How does the Hartree–Fock spiral of the Hubbard model scale with U, t′, temperature and filling?

I describe a κ-(ET)₂X layer by a one-band Hubbard model on an anisotropic triangular lattice, and I want to treat ferromagnetic, Néel and spiral order in one mean-field calculation. What are the bands and the self-consistency condition? What do they reduce to when each parameter is small or large, and where are the crossovers?

Answer

1. Bands and self-consistency

Take a square lattice of unit spacing with on-site repulsion U. The hopping t(b) is t > 0 on the bonds b = (1,0), (0,1) and t′ = rt ≥ 0 on b = (1,1), so

ε(k) = −2t(cos kx + cos ky) − 2t′ cos(kx + ky).

The premises are the Hartree–Fock approximation, a uniform density n per site, and planar order in which c†ⱼ↑cⱼ↓ has the expectation value m exp(iQ·Rⱼ). Define Δ = Um > 0.

Wick's theorem gives the interaction energy U(n²/4 − m²) per site. The mean field consists of a shift Un/2, absorbed into the chemical potential μ, and the term −Δ exp(−iQ·Rⱼ)c†ⱼ↑cⱼ↓ plus its Hermitian conjugate. The gauge shift

cⱼ↑ = exp(−iQ·Rⱼ/2)aⱼ↑, cⱼ↓ = exp(+iQ·Rⱼ/2)aⱼ↓

removes the position dependence. Each k then has a 2×2 matrix with diagonal entries ε(k−Q/2), ε(k+Q/2) and off-diagonal entries −Δ. Its eigenvalues are

E± = s ± √(d² + Δ²),   (1)

s = [ε(k+Q/2) + ε(k−Q/2)]/2 = −2 Σ t(b) cos(Q·b/2) cos(k·b),
d = [ε(k+Q/2) − ε(k−Q/2)]/2 = 2 Σ t(b) sin(Q·b/2) sin(k·b),

with sums over the three bonds. The lower eigenvector contributes Δ/(E₊ − E₋) to m and the upper one the negative of this. Write ⟨…⟩ for the Brillouin-zone average, f for the Fermi function and θ for the temperature times Boltzmann's constant. Then

n = ⟨f(E₋) + f(E₊)⟩, 1/U = ⟨[f(E₋) − f(E₊)]/(E₊ − E₋)⟩.   (2)

Q = 0 is the ferromagnet, with E± = ε ± Δ. For Δ → 0 and θ → 0 it gives Stoner's condition Uρ(μ) = 1, where ρ is the density of states per site and spin. Q = (π,π) is the Néel state.

2. Dimensional analysis

Equations (2) are invariant under a common rescaling of all energies. At given Q, therefore, m and Δ/t depend on four numbers: U/t, r, θ/t and n.

Unless stated otherwise, take n = 1 and θ = 0. If the bands do not overlap, the lower one is full. Since ⟨s⟩ = 0, the gap equation and the energy per site become

1/U = ⟨1/(2√(d² + Δ²))⟩, e = U/4 + Δ²/U − ⟨√(d² + Δ²)⟩.   (3)

3. The Néel insulator from small to large U

With u = (kx + ky)/2 and v = (kx − ky)/2, the Néel state has d = 4t sin u cos v and s = 2t′ cos 2u. The moments of d factorise into averages over u and v. Expanding (3) in d²/Δ² then gives

2Δ/U = ₃F₂(½, ½, ½; 1, 1; −16t²/Δ²).

Clausen's identity makes this the square of a Gauss hypergeometric function, which the quadratic and Pfaff transformations reduce to an elliptic integral:

U = (π/2)²(w + Δ)/K(p)², w = √(Δ² + 16t²), p = (w − Δ)/(w + Δ).   (4)

Here K(p) is the integral of (1 − p sin²φ)^(−1/2) from 0 to π/2. Analytic continuation extends (4) to all Δ > 0.

The series converges for Δ > 4t, so I define the crossover between weak and strong coupling by Δ = 4t. By (4) it lies at U₂ = 8.80 t.

For Δ ≪ 4t, expand K to second order in 1 − p. With L = ln(32t/Δ),

4π²t/U = L² − (Δ/4t)² L(L − 3)/8 + …,

whose leading term gives Δ ≈ 32t exp(−2π√(t/U)).

Although t′ is absent from (4), it decides whether the bands overlap. On the line v = π/2, d vanishes while s covers its full range, so the indirect gap is

G = 2Δ − 4t′.

By (3), U increases with Δ. The Néel insulator thus exists above a coupling U₁, given by (4) at Δ = 2t′, and below U₁ any Néel solution has overlapping bands. For r ≪ 1,

U₁ ≈ 4π²t/ln²(16/r).

The exponential law therefore holds in the window 2t′ < Δ ≪ 4t.

The plot below shows Δ/t against U/t from (4), for the Néel state at n = 1 and θ = 0, together with the exponential law and the large-U limit Δ = U/2. The full result stays close to the exponential law up to about U₂ = 8.80 t and approaches U/2 beyond it. The curve is the same for every t′ but describes the insulator only to the right of U₁, which is marked at 3.29 t for an assumed r = 0.5.

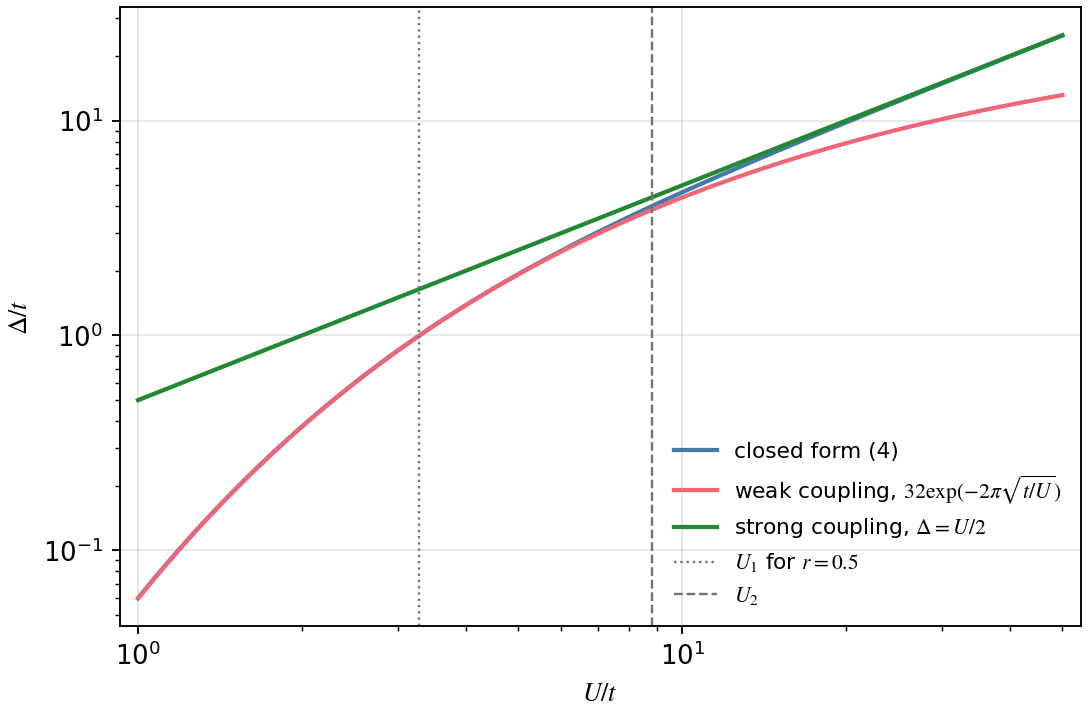

4. Large U and the pitch of the spiral

For U ≫ t, t′ the bands are separated by about U, so (3) applies at any Q. Expanding the root gives

e = U/4 + Δ²/U − Δ − ⟨d²⟩/(2Δ) + ⟨d⁴⟩/(8Δ³) − ….

Put D = ⟨d²⟩ and V = ⟨d⁴⟩ − D². At the stationary point in Δ,

m = ½ − D/U² + O(U⁻⁴), e = −D/U + V/U³ + O(U⁻⁵).   (5)

Since D = Σ t(b)²(1 − cos Q·b), the leading energy is that of classical spins of length ½ with bond energy J(b)(Sᵢ·Sⱼ − ¼) and J(b) = 4t(b)²/U. The ferromagnet has D = 0 and lies highest.

Because cos Qx + cos Qy = 2 cos[(Qx + Qy)/2] cos[(Qx − Qy)/2], D is largest on the diagonal Q = (q,q), modulo reciprocal lattice vectors. I keep this direction from here on, with 0 ≤ q ≤ π. With c = cos q the averages are

D = 2t²(1 − c) + 2t′²(1 − c²),
V = 5t⁴(1 − c)² + 16t²t′²(1 − c)(1 − c²) + 2t′⁴(1 − c²)².

Minimising −D/U gives c = −1/(2r²). The term V/U³ shifts this by (dV/dc)/(U² d²D/dc²), so

cos q = −1/(2r²) − 3(1 − r²)(1 + 2r²)t²/(2r⁴U²) + ….   (6)

The right side reaches −1 at r = r₀, where

r₀² = ½ + 3t²/U² + ….

The regimes of r are then as follows, to leading order in 1/U:

• For r < r₀ the minimum is the Néel state, with m ≈ ½ − 4t²/U².
• Just above r₀ the pitch moves continuously, π − q ≈ 2√(r/r₀ − 1).
• At r = 1, q = 2π/3, and the correction in (6) vanishes.
• For r ≫ 1, q ≈ π/2 + 1/(2r²). Neighbours along (1,1) differ by the angle 2q → π and form antiferromagnetic chains.

5. Temperature

A half-filled insulator with gap G has equal densities of excited electrons and holes. Each is bounded by the Boltzmann factor at its band edge. Multiplying the two bounds eliminates μ, so each density is at most exp(−G/2θ). At fixed Δ the right side of the gap equation in (2) changes by at most exp(−G/2θ)/Δ, which is exponentially small for θ ≪ G/2.

For θ ≫ t, t′, Δ, use f ≈ ½ − x/4 + x³/48 with x = (E − μ)/θ. At n = 1, μ is of order ⟨ε³⟩/θ² and drops out at this order. With ⟨s²⟩ = ⟨ε²⟩ − D and ⟨ε²⟩ = 4t² + 2t′²,

1/U = 1/(4θ) − (3⟨ε²⟩ − 2D + Δ²)/(48θ³) + ….

For U ≫ t, t′ the mean-field solution therefore sets in at

θ₀ = U/4 − (3⟨ε²⟩ − 2D)/(3U) + …,   (7)

and just below it m² ≈ ¾(1 − θ/θ₀) at leading order. The Q with the largest D appears first. Since θ₀ stays finite for uncoupled sites, it is the scale on which the mean-field moment forms. The energy that selects Q is instead −D/U, which is set by the couplings J(b). With J = 4t²/U the coupling on the t bonds, θ₀/J ≈ U²/(16t²).

6. Filling

Return to θ = 0, put n = 1 − δ with 0 < δ ≪ 1, and keep U ≫ t, t′ and the density uniform. For q ≥ π/2 the top of the lower band is at k = (π,π). There d = 0 and s = 4ty + 2t′(1 − 2y²), with y = cos(q/2).

Removing an electron there changes the energy by −(s − Δ + U/2), and Δ ≈ U/2. To first order in δ and t/U, dropping their product,

e ≈ −(1 − y²)(4t² + 8t′²y²)/U − δ[4ty + 2t′(1 − 2y²)].

The hole term has a part linear in y, −4δty, and the rest of e is even in y. For r² < ½, holes therefore turn the Néel state into a spiral with

cos(q/2) ≈ δ/δ₀, δ₀ = 2t(1 − 2r²)/U,

as δ → 0. For t′ = 0 the band top stays at (π,π) for all q, and this linear law continues up to δ = δ₀, where the spiral becomes the ferromagnet.

7. Numbers

For a model κ-(ET)₂X layer I assume t = 50 meV, U = 500 meV and the four values of r in the table. The results belong to this model. It has U/t = 10, on the strong-coupling side of U₂, with J = 20 meV and r₀ = 0.728.

The table takes q from (6), or q = π for r < r₀, and evaluates the terms shown in (5) and (7) at that q.

r | q/π | m | e (meV) | θ₀ (meV)
0.5 | 1.000 | 0.460 | −19 | 116
0.8 | 0.801 | 0.459 | −19.2 | 112
1.0 | 0.667 | 0.455 | −21.0 | 110
1.2 | 0.609 | 0.448 | −24.2 | 108

In each row Δ = Um exceeds 4t cos(q/2) + 2t′|cos q|, an upper bound on |s|. The bands thus do not overlap, as (3) requires.

For the Néel row, the closed form (4) gives m = 0.464 and G = 364 meV. This gap closes at U₁ = 164.5 meV, for which the small-r formula gives 164.3 meV. The doping scale is δ₀ = 0.10.

For weak coupling, take t′ = 0 and an assumed U = 100 meV at the same t. Equation (4) then gives Δ = 18.80 meV, and the exponential law gives 18.82 meV.